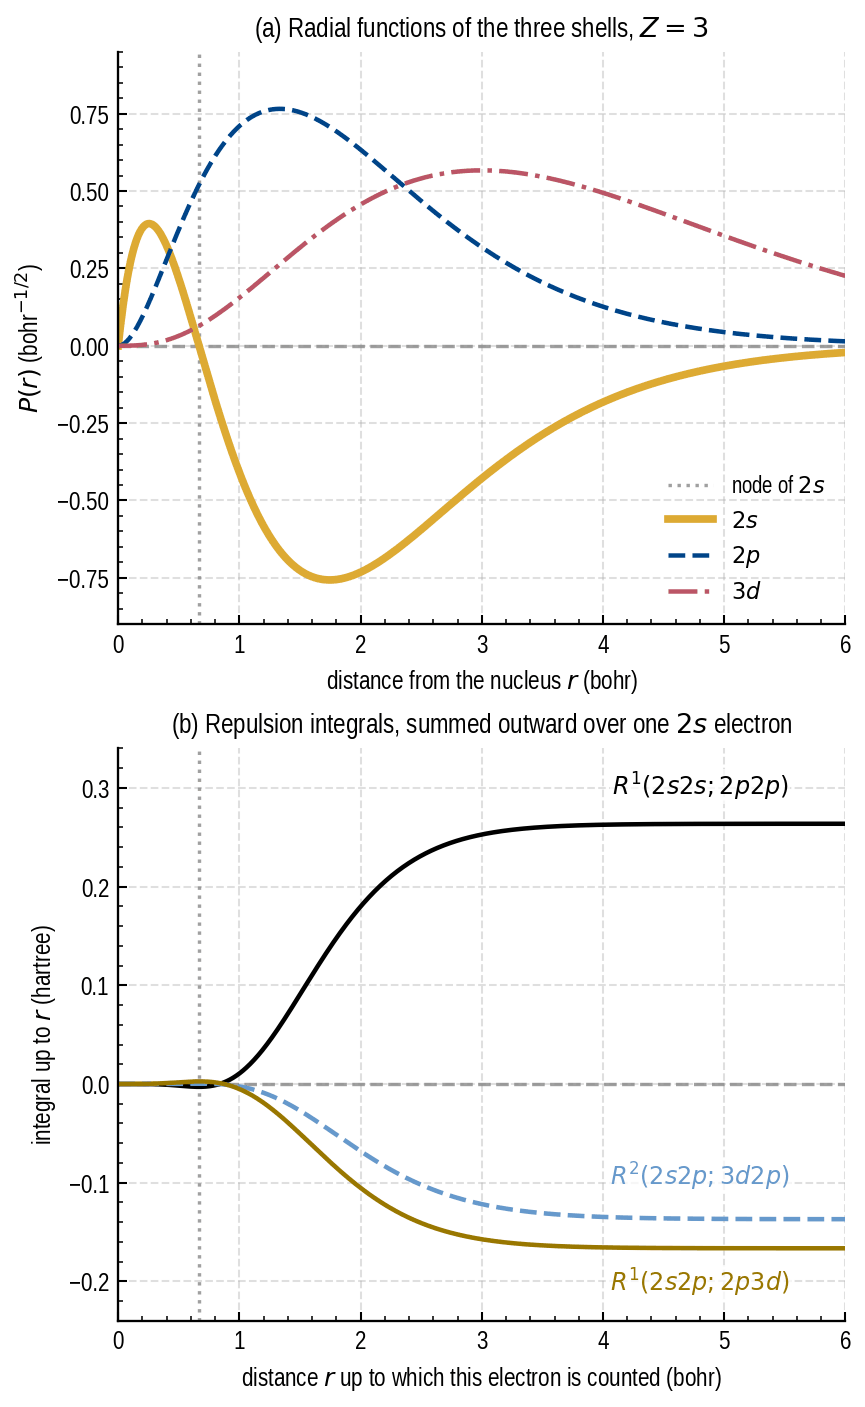

Follow one $2s$ electron as repulsion moves it into $2p$ while a second $2s$ electron makes the same jump. The orbitals are hydrogenic with a common charge $Z=3$, a model of no particular atom. How strong is the partner's dipole potential $V$ when our electron is 2 bohr from the nucleus?

The black curve in (b) adds up our electron's contributions on its way out, so its slope is

$$\frac{dR^1}{dr}=P_{2s}(r)\,P_{2p}(r)\,V(r).$$

Between 1.5 and 2.5 bohr it climbs by $0.14\pm0.01$ hartree, which gives the slope near 2 bohr. In (a), multiply the heights of the yellow and blue curves at 2 bohr: $-0.46\pm0.02$ bohr$^{-1}$. Hence

$$V(2)\approx\frac{0.14}{-0.46}\approx-0.30\pm0.04\ \text{hartree}.$$

Far outside the atom, $V$ must become $M/r^2$, with $M=\int P_{2s}\,r\,P_{2p}\,dr=-3\sqrt3/Z=-1.73$ bohr. At 2 bohr that formula would give $-0.43$ hartree, well beyond the reading error. Our electron feels only about 70% of it, because it is still inside its partner's cloud: the product of yellow and blue remains sizeable to the right of 2 bohr, and those outer parts act more weakly than the far-field formula assumes.